# Temperature shift of the zero-field splitting

A spin triplet with a threefold axis $z$ has the spin Hamiltonian

$$H = hD\left(S_z^2-\tfrac{2}{3}\right),$$

with $D$ in frequency units. The levels $m=\pm1$ lie $hD$ above $m=0$ (below it if $D<0$). For displaced nuclei, $D$ means $\tfrac32$ times the $zz$ element of the traceless spin coupling tensor, with $z$ held fixed. The problems below derive, for a cubic host,

$$D(T)-D(0)=-\frac{dD}{dP}\,B\int_0^T\alpha_V\,dT'+\sum_i c_i\,n_i(T),\qquad c_i=\frac{\hbar}{2\omega_i}\frac{\partial^2D}{\partial Q_i^2},$$

and then replace the first term by its form for a hexagonal host.

**Premises used throughout**

- The spin sees the thermal average of $D$ over the vibrations, and this average keeps the threefold symmetry.
- Thermal strains and occupations enter to first order; their products are dropped.
- At fixed lattice parameters the vibrations are harmonic.
- The crystal is free of external stress, and the defects are so dilute that the host sets the thermal strain.

**Symbols.** $P$ is pressure, $B$ the bulk modulus, $\alpha_V$ the volume expansion coefficient, $Q_i$ a mass-weighted normal coordinate, $\omega_i$ its angular frequency and $n_i=1/(e^{\hbar\omega_i/k_BT}-1)$ its occupation. Elastic constants and derivatives of $D$ are taken at the $T=0$ lattice.

## Problem 1: the lattice term

The derivative $dD/dP$ of a centre in a cubic host is known under hydrostatic pressure. Find the change of $D$ caused by thermal expansion.

### Solution

In a cubic host, both pressure and heating change the lattice by a uniform dilation, so the volume $V$ fixes the lattice in both cases. The definition of the bulk modulus, $B=-V\,dP/dV$, gives

$$\frac{dD}{d\ln V}=\frac{dD}{dP}\frac{dP}{d\ln V}=-B\,\frac{dD}{dP}.$$

Heating at zero pressure changes $\ln V$ by $\theta=\int_0^T\alpha_V\,dT'$. To first order in $\theta$,

$$\Delta D_{\rm lat}=-\frac{dD}{dP}\,B\int_0^T\alpha_V\,dT'.$$

If pressure raises $D$, expansion lowers it.

## Problem 2: the vibrational term

Find the change of $D$ with temperature at fixed lattice parameters, to second order in the $Q_i$.

### Solution

Expand $D$ about the equilibrium positions and average:

$$\langle D\rangle=D_{\rm eq}+\sum_i\frac{\partial D}{\partial Q_i}\langle Q_i\rangle+\frac12\sum_{ij}\frac{\partial^2D}{\partial Q_i\partial Q_j}\langle Q_iQ_j\rangle.$$

For independent harmonic modes $\langle Q_i\rangle=0$, and $\langle Q_iQ_j\rangle=0$ for $i\neq j$. The mean potential energy is half of the mean total energy:

$$\frac12\omega_i^2\langle Q_i^2\rangle=\frac12\hbar\omega_i\left(n_i+\frac12\right)\quad\Rightarrow\quad\langle Q_i^2\rangle=\frac{\hbar}{\omega_i}\left(n_i+\frac12\right).$$

The term with $\tfrac12$ is the zero-point part. It is present at $T=0$ and cancels in the difference, which leaves

$$\Delta D_{\rm vib}=\sum_i c_in_i,\qquad c_i=\frac{\hbar}{2\omega_i}\frac{\partial^2D}{\partial Q_i^2}.$$

**Check by level spacings.** The quadratic part of the potential in $m=\pm1$ exceeds that in $m=0$ by $\tfrac12hD''Q^2$, where $D''=\partial^2D/\partial Q^2$. This turns $\omega^2$ into $\omega^2+hD''$, so to first order $\omega$ grows by $hD''/(2\omega)$. Each quantum then adds $\hbar D''/(2\omega)=c$ to the splitting in frequency units, as found above.

Adding the results of Problems 1 and 2 gives the formula at the top of the page.

## Problem 3: coupling to long waves

A lattice wave displaces the atoms by $u(x)=A\cos(kx+\varphi)$. Two neighbours of the defect, at $x=\pm d$, change the splitting by $\tfrac12G\,[u(d)-u(-d)]^2$. The crystal has $N$ atoms of mass $m$, and $\omega=vk$. How does $c_i$ depend on $\omega_i$ for small $k$?

### Solution

The difference of the displacements is $-2A\sin\varphi\,\sin kd$. Waves come in pairs of equal frequency with phases $\varphi$ and $\varphi+\pi/2$. Averaged over the pair, $\sin^2\varphi$ becomes $\tfrac12$, and the change of $D$ is

$$\delta D=GA^2\sin^2kd.$$

The kinetic energy is $\tfrac14Nm\dot A^2$, since $\cos^2$ averages to $\tfrac12$ over the crystal. Setting it equal to $\tfrac12\dot Q^2$ gives $A^2=2Q^2/(Nm)$. Therefore

$$\frac{\partial^2D}{\partial Q^2}=\frac{4G\sin^2kd}{Nm}\;\to\;\frac{4Gd^2\omega^2}{Nmv^2},\qquad c_i\to\lambda\,\frac{\hbar\omega_i}{N},\qquad\lambda=\frac{2Gd^2}{mv^2}.$$

The factor $k^2$ comes from translation invariance: a rigid shift of the whole crystal leaves $D$ unchanged, so $D$ depends on differences of displacements, and these are of order $kA$.

## Problem 4: low and high temperature

Take a cubic host with a Debye spectrum, $9N\omega^2/\omega_D^3$ modes per unit frequency up to $\omega_D=k_B\Theta/\hbar$. Let $c_i=\lambda\hbar\omega_i/N$ hold for all these modes, and let each frequency follow the dilation as $\omega_i(1-\gamma\theta)$. Find both terms of the shift and their limits.

### Solution

**Thermal energy.** Without its zero-point part, the vibrational energy per atom is

$$e(T)=\frac{9}{\omega_D^3}\int_0^{\omega_D}\omega^2\,\hbar\omega\,n\,d\omega=3k_B\tau(T),\qquad\tau(T)=3T\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{t^3\,dt}{e^t-1}.$$

**Lattice term.** With $\rho$ atoms per volume, the energy density is $u=\rho e$. The thermal free energy $k_BT\sum_i\ln(1-e^{-\hbar\omega_i/k_BT})$ has the derivative $\hbar n_i$ with respect to $\omega_i$. Its derivative with respect to $\theta$, per volume, is therefore $-\gamma u$. Balance with the elastic energy density $\tfrac12B\theta^2$ gives $B\theta=\gamma u$, so

$$\Delta D_{\rm lat}=-\frac{dD}{dP}\,\gamma\rho\,e(T).$$

**Vibrational term.** The sum over modes is

$$\Delta D_{\rm vib}=\frac{\lambda}{N}\sum_i\hbar\omega_in_i=\lambda\,e(T).$$

Both terms are proportional to $e$, hence to $\tau$.

**Limits.** For $T\ll\Theta$ the upper limit of the integral goes to infinity and the integral to $\pi^4/15$. For $T\gg\Theta$ the integrand is $t^2-t^3/2$ to the order needed. Thus

$$\tau\to\frac{\pi^4T^4}{5\Theta^3}\quad(T\ll\Theta),\qquad\tau\to T-\frac38\Theta\quad(T\gg\Theta).$$

Both terms start as $T^4$ and end linear in $T$. For $T\ll\Theta$, the power of the vibrational term rests on Problem 3: a second derivative independent of $\omega$ would give $c_i\propto1/\omega_i$ and a sum $\propto\int\omega\,n\,d\omega\propto T^2$.

## Problem 5: a hexagonal host

Let $\varepsilon_a$ be the strain along both in-plane directions and $\varepsilon_c$ the strain along the hexagonal axis. Let all host frequencies follow $\omega_i(1-2\gamma_a\varepsilon_a-\gamma_c\varepsilon_c)$. Find the lattice term for a centre whose threefold axis is the $c$ axis. When does the volume formula of Problem 1 still hold?

### Solution

**Thermal strains.** With $S=C_{11}+C_{12}$, the elastic energy density is

$$f=S\varepsilon_a^2+2C_{13}\varepsilon_a\varepsilon_c+\tfrac12C_{33}\varepsilon_c^2.$$

The thermal free energy density has the derivatives $-2\gamma_au$ and $-\gamma_cu$ with respect to $\varepsilon_a$ and $\varepsilon_c$. Equilibrium requires

$$2S\varepsilon_a+2C_{13}\varepsilon_c=2\gamma_au,\qquad2C_{13}\varepsilon_a+C_{33}\varepsilon_c=\gamma_cu.$$

With $\Delta=SC_{33}-2C_{13}^2$, which is positive in a stable crystal, the solution is

$$\varepsilon_a=\frac{C_{33}\gamma_a-C_{13}\gamma_c}{\Delta}\,u,\qquad\varepsilon_c=\frac{S\gamma_c-2C_{13}\gamma_a}{\Delta}\,u.$$

The plane contracts on heating if $C_{33}\gamma_a<C_{13}\gamma_c$.

**Lattice term.** Define $D_a=\partial D/\partial\varepsilon_a$ and $D_c=\partial D/\partial\varepsilon_c$, with the atoms relaxed inside the strained cell. Then

$$\Delta D_{\rm lat}=D_a\varepsilon_a+D_c\varepsilon_c.$$

**Comparison with pressure.** Hydrostatic pressure replaces both $\gamma_au$ and $\gamma_cu$ by $-P$. The strains are $-\kappa_aP$ and $-\kappa_cP$, with

$$\kappa_a=\frac{C_{33}-C_{13}}{\Delta},\qquad\kappa_c=\frac{S-2C_{13}}{\Delta},\qquad B=\frac1{2\kappa_a+\kappa_c},\qquad\frac{dD}{dP}=-(D_a\kappa_a+D_c\kappa_c).$$

The volume formula uses $\theta=2\varepsilon_a+\varepsilon_c$. Subtracting its prediction from the lattice term leaves

$$\Delta D_{\rm lat}+\frac{dD}{dP}B\theta=\frac{(D_a-2D_c)(\gamma_a-\gamma_c)}{S+2C_{33}-4C_{13}}\,u.$$

For $u>0$ the volume formula holds if $\gamma_a=\gamma_c$, when heating strains the cell in the same ratio as pressure, or if $D_a=2D_c$, when $D$ responds to volume alone. Otherwise the two strains must be kept apart.

## Problem 6: boron vacancy in hBN

Model the boron vacancy in hexagonal boron nitride as a spin triplet with its threefold axis along $c$. The host has the Debye spectrum of Problem 4 and the elastic response of Problem 5. The defect adds two degenerate in-plane local modes of energy $\hbar\omega_l$; by the threefold symmetry both have the same second derivative $D''$. All parameters in the table are assumed, so the results belong to this model.

| Quantity | Assumed value |
|---|---|
| $\Theta$ | 400 K |
| $\rho$ | 10²³ cm⁻³ |
| $C_{11}+C_{12}$ | 900 GPa |
| $C_{13}$ | 5 GPa |
| $C_{33}$ | 30 GPa |
| $\gamma_a$ | −0.5 |
| $\gamma_c$ | 0.3 |
| $D_a$ | −12 GHz |
| $D_c$ | −2 GHz |
| $\lambda$ | −0.2 MHz/meV |
| $\hbar\omega_l$ | 40 meV |
| $D''$ | −1000 MHz/(amu Å²) |

Find $D(T)-D(0)$ at 300 K, test the volume formula, and give the limits at low and high temperature.

### Solution

**Strains.** At 300 K, $\tau=$ 176 K and $e=$ 45.5 meV, so $u=$ 0.729 GPa. The strains are $\varepsilon_a=$ −4.47 × 10⁻⁴ and $\varepsilon_c=$ 0.00744: the plane contracts while the layers move apart.

**Lattice term.** The in-plane part $D_a\varepsilon_a$ is 5.36 MHz and the axial part $D_c\varepsilon_c$ is −14.9 MHz. They have opposite signs and add to −9.53 MHz.

**Volume formula.** The same parameters give $B=$ 28.7 GPa and $dD/dP=$ 77.2 MHz/GPa. The volume formula then predicts −14.5 MHz. It overstates the fall of $D$ because it replaces the in-plane contraction by the in-plane expansion that a release of pressure would cause.

**Vibrational term.** The Debye modes contribute $\lambda e=$ −9.11 MHz. For each local mode $c_l=\hbar D''/(2\omega_l)=$ −52.3 MHz and $n_l=$ 0.270, so the pair contributes $2c_ln_l=$ −28.3 MHz.

**Total.**

$$D(T)-D(0)=D_a\varepsilon_a+D_c\varepsilon_c+\lambda e+2c_ln_l.$$

At 300 K this is **−46.9 MHz**.

The pair of local modes lowers $D$ less than the lattice term and the Debye modes together at low temperature, but more at high temperature. The two contributions, $2c_ln_l$ and $D_a\varepsilon_a+D_c\varepsilon_c+\lambda e$, are plotted against $T$ with their total, all parameters being those of the table.

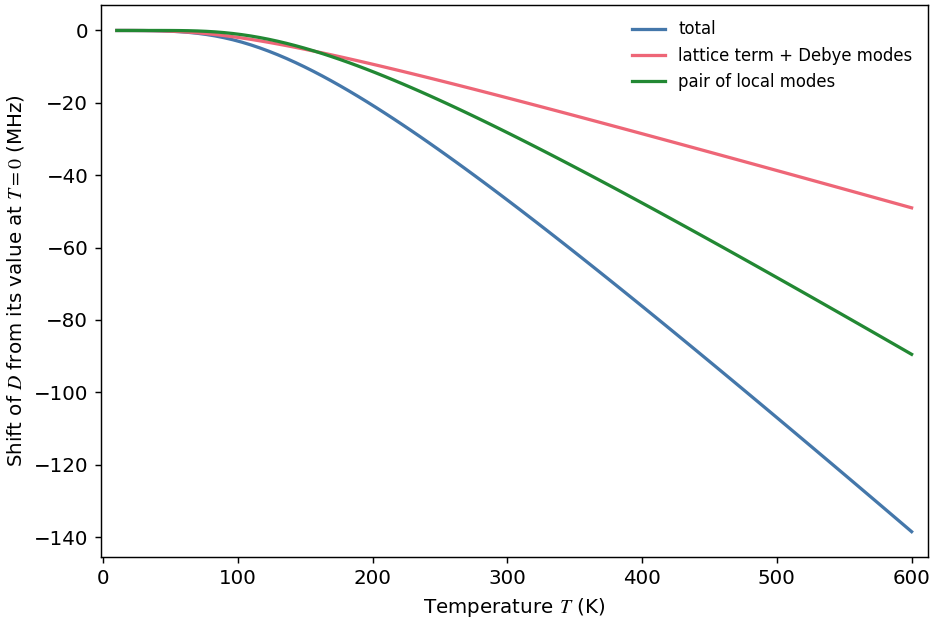

**Limits.** The lattice term is proportional to $e$. Write it as $g\,e$, with

$$g=\frac{\rho}{\Delta}\left[D_a(C_{33}\gamma_a-C_{13}\gamma_c)+D_c(S\gamma_c-2C_{13}\gamma_a)\right],$$

which equals −0.209 MHz/meV. At low temperature $n_l$ vanishes exponentially, and

$$D(T)-D(0)\to\frac{3\pi^4k_B(g+\lambda)}{5\Theta^3}\,T^4.$$

At 20 K this gives −5.15 kHz. For $T\gg\Theta$ and $k_BT\gg\hbar\omega_l$, where $n_l\to k_BT/\hbar\omega_l-\tfrac12$,

$$D(T)-D(0)\to\left[3k_B(g+\lambda)+\frac{2c_lk_B}{\hbar\omega_l}\right]T-\frac98k_B\Theta(g+\lambda)-c_l.$$

The slope is −0.331 MHz/K and the constant is 68.1 MHz. The anisotropy changes the coefficients of the $T^4$ and linear laws and leaves their powers as they were.